\section*{Appendix: Limits and scaling of growth stress for linearly coarsening grains}

\subsection*{Model and closed form}

A film, continuous from zero thickness, grows at constant rate $R$ and constant temperature. Tension is positive. We take as premise that the layer added at surface grain size $L$ acquires the equibiaxial stress
\begin{equation}
\sigma(L)=\sigma_C+\Delta\sigma\,e^{-\Lambda/L},\qquad
\Delta\sigma=\sigma_T-\sigma_C,\qquad \Lambda=\frac{\beta D}{R}.
\end{equation}
Here $D$ is an effective diffusivity, $\beta$ is a dimensionless constant, and the stresses $\sigma_C<0<\sigma_T$ are independent of $L$ and $R$. The grain size increases with thickness $h$ as $L=L_0+ah$, with $L_0,a>0$, and buried layers do not relax. The force per width is then $f=\int_0^h\sigma\,dh'$. With $E_n(z)=\int_1^\infty t^{-n}e^{-zt}\,dt$, the function
\begin{equation}
F(L)=Le^{-\Lambda/L}-\Lambda E_1(\Lambda/L)=L\,E_2(\Lambda/L)
\end{equation}
obeys $F'(L)=e^{-\Lambda/L}$, so that
\begin{equation}\label{eq:force}
f(h)=\sigma_C h+\frac{\Delta\sigma}{a}\,\bigl[F(L_0+ah)-F(L_0)\bigr].
\end{equation}

\subsection*{Dimensionless groups}

Let $\bar\sigma=f/h$ be the mean stress. Dimensional analysis makes $\bar\sigma/\Delta\sigma$ a function of a stress ratio, $\Lambda/L_0$, $h/L_0$ and $a$. The integral merges the last two, leaving three groups:
\begin{equation}
s=\frac{|\sigma_C|}{\Delta\sigma},\qquad x=\frac{\Lambda}{L_0},\qquad u=\frac{ah}{L_0}.
\end{equation}
In these variables $\bar\sigma=\Delta\sigma\,(g-s)$, where
\begin{equation}\label{eq:g}
g(x,u)=\frac1u\int_0^u e^{-x/(1+v)}\,dv
=\frac{(1+u)E_2\bigl(x/(1+u)\bigr)-E_2(x)}{u}.
\end{equation}
The integrand rises with $v$ and falls with $x$, so thicker films, faster coarsening and faster growth all raise $\bar\sigma$. Doubling $a$ changes $\bar\sigma$ as much as doubling $h$, and doubling $R$ as much as halving $D$.

\subsection*{Limiting regimes}

\paragraph{Thin film or slow coarsening.}
Expanding the integrand of Eq.~\eqref{eq:g} in $v$ gives
\begin{equation}
g=e^{-x}\left[1+\frac{xu}{2}+\frac{x(x-2)u^2}{6}+O(u^3)\right].
\end{equation}
The leading term is the result for constant grain size, and the first correction adds to $f$ a tensile term proportional to $h^2$. The expansion requires $u\ll1$ and $xu\ll1$, that is, $h\ll h_1=\min[L_0/a,\,L_0^2/(a\Lambda)]$.

\paragraph{Thick film or fast coarsening.}
For $L\gg\Lambda$, which $h\gg\Lambda/a$ ensures, insert $E_2(z)=1+z(\ln z+\gamma-1)-z^2/2+O(z^3)$ into $F(L)$, with $\gamma$ Euler's constant:
\begin{equation}
f=\sigma_T h-\frac{\Delta\sigma\Lambda}{a}\left[\ln\frac{L}{\Lambda}+1-\gamma+\frac{E_2(x)-1}{x}+\frac{\Lambda}{2L}+O\!\left(\frac{\Lambda^2}{L^2}\right)\right].
\end{equation}
The slope tends to $\sigma_T$, but the logarithm leaves $f(h)$ without a straight asymptote. The deficit $\sigma_T-\sigma$ decays as $1/h$, and $\sigma_T-\bar\sigma$ as $(\ln h)/h$.

\paragraph{Fast growth.}
For $x\ll1$, termwise integration of the exponential series gives, at any $u$,
\begin{equation}\label{eq:fast}
g=1-x\,\frac{\ln(1+u)}{u}+\frac{x^2}{2(1+u)}+O(x^3).
\end{equation}
The mean stress approaches $\sigma_T$ with a deficit proportional to $1/R$.

\paragraph{Slow growth.}
For $x\gg1+u$, use $E_2(z)=z^{-1}e^{-z}[1-2/z+O(z^{-2})]$. Then $F(L_0)/F(L)\simeq(1+u)^{-2}e^{-xu/(1+u)}$, which is exponentially small if also $xu\gg1+u$. Under both conditions
\begin{equation}
g\simeq\frac{(1+u)^2}{xu}\,e^{-x/(1+u)}\left[1-\frac{2(1+u)}{x}\right].
\end{equation}
To leading order $f-\sigma_C h=[\sigma(L)-\sigma_C]L^2/(a\Lambda)$: the tensile contribution is that of a top layer of thickness $L^2/(a\Lambda)$.

\paragraph{Initial grain size.}
For $L_0\to\infty$, Eq.~\eqref{eq:fast} gives $g=1-x+O(L_0^{-2})$. For $L_0\to0$ at fixed $y=\Lambda/(ah)$, $F(L_0)$ vanishes exponentially, and expanding $F(ah+L_0)$ gives
\begin{equation}\label{eq:fine}
g=E_2(y)+\frac{e^{-y}}{u}+O(u^{-2}).
\end{equation}
In this limit the mean-stress curves for different rates collapse onto one function of $aRh/(\beta D)$.

\subsection*{Sign crossovers}

The stress of the added layer vanishes at
\begin{equation}
L_*=\frac{\Lambda}{\lambda},\qquad \lambda=\ln\frac1s=\ln(1+r),\qquad r=\frac{\sigma_T}{|\sigma_C|}.
\end{equation}
For small $r$, $L_*/\Lambda=1/r+1/2+O(r)$; for large $r$, $\lambda=\ln r+1/r+O(r^{-2})$. The condition $L_*=L_0$ defines the critical rate $R_c=\beta D/(\lambda L_0)$. Since $\sigma$ increases with $h$, $f$ is convex. For $R\ge R_c$ it is positive at every $h>0$. For $R<R_c$ it has a compressive minimum at
\begin{equation}
h_*=\frac{L_*-L_0}{a}
\end{equation}
and returns to zero at a single thickness $h_0>h_*$, where $g=s$.

Just below $R_c$, put $\delta=1-R/R_c$ and $\tau=L/L_*-1$. Then $\sigma=|\sigma_C|\lambda[\tau+(\lambda-2)\tau^2/2+\dots]$. Setting its integral from $\tau=-\delta$ to zero gives the upper limit $\tau=\delta+(2-\lambda)\delta^2/3+\dots$, hence
\begin{equation}\label{eq:near}
\frac{h_0}{h_*}=2+\frac{2-\lambda}{3}\,\delta+O(\delta^2).
\end{equation}
For $R\ll R_c$ and $x\gg1$, define $y_0$ by $E_2(y_0)=s$. Linearising Eq.~\eqref{eq:fine} with $E_2'=-E_1$ gives
\begin{equation}\label{eq:far}
h_0\simeq\frac{1}{a y_0}\left[\Lambda-\frac{e^{-y_0}}{E_1(y_0)}\,L_0\right].
\end{equation}
Both thicknesses then scale as $\beta D/(aR)$, and $h_0/h_*\to\lambda/y_0$.

\subsection*{Numbers for a model of evaporated Ni}

We assume $\sigma_T=1000$~MPa, $\sigma_C=-500$~MPa, $\beta D=5$~nm$^2$/s, $L_0=10$~nm, $a=0.1$, room temperature and a (111) texture; the results are those of this model. The compiled room-temperature constants of Ni (Blaschke), $C_{11}=248.1$, $C_{12}=154.9$ and $C_{44}=124.2$~GPa, give the biaxial modulus
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}=394~\mathrm{GPa},
\end{equation}
which converts $\bar\sigma$ into the mean in-plane elastic strain $\bar\sigma/M$.

The assumed parameters give $\lambda=1.10$, $R_c=0.455$~nm/s and $y_0=0.488$, so $h_0/h_*$ tends to $2.25$ at slow growth. The table follows from Eq.~\eqref{eq:force}, with stress and strain at $h=500$~nm ($u=5.0$).

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ (nm/s) & $x$ & $h_*$ (nm) & $h_0$ (nm) & $\bar\sigma$ (MPa) & $\bar\sigma/M$ (\%)\\
\hline
$0.05$ & $10.0$ & $810$ & $1825$ & $-395$ & $-0.100$\\
$0.1$ & $5.0$ & $355$ & $797$ & $-157$ & $-0.040$\\
$0.25$ & $2.0$ & $82$ & $176$ & $281$ & $0.071$\\
$1$ & $0.5$ & none & none & $760$ & $0.193$\\
\hline
\end{tabular}
\end{center}

For comparison, Eq.~\eqref{eq:far} gives $h_0=1829$~nm in the first row, Eq.~\eqref{eq:near} gives $h_0=175$~nm in the third, and Eq.~\eqref{eq:fast} gives $\bar\sigma=762$~MPa in the fourth. In the second row the thin-film scale is $h_1=20$~nm and the thick-film scale is $\Lambda/a=500$~nm. That film lies between $h_*$ and $h_0$: it adds layers under a tension of $152$~MPa while its mean stress is still compressive.

Compared with the stress $\sigma$ of the added layer, the mean stress $\bar\sigma$ lags behind as the film thickens, as plotted for $R=0.25$ and $0.1$~nm/s with the assumed parameters held fixed. At the slower rate $\sigma$ crosses zero at $h_*=355$~nm and $\bar\sigma$ only at $h_0=797$~nm; the faster rate moves these crossings to $82$ and $176$~nm. All four curves approach $\sigma_T=1000$~MPa in thick films, the mean stresses more slowly.

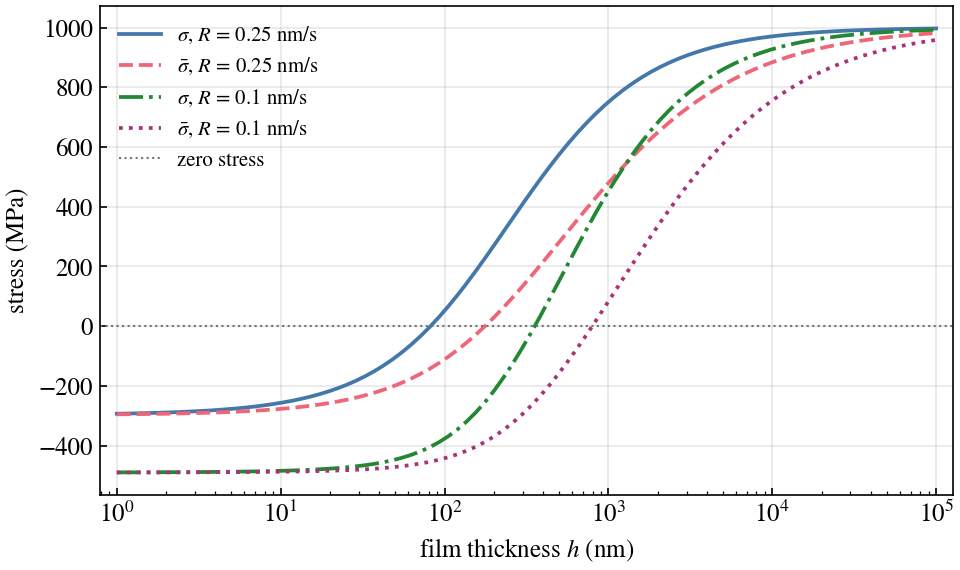

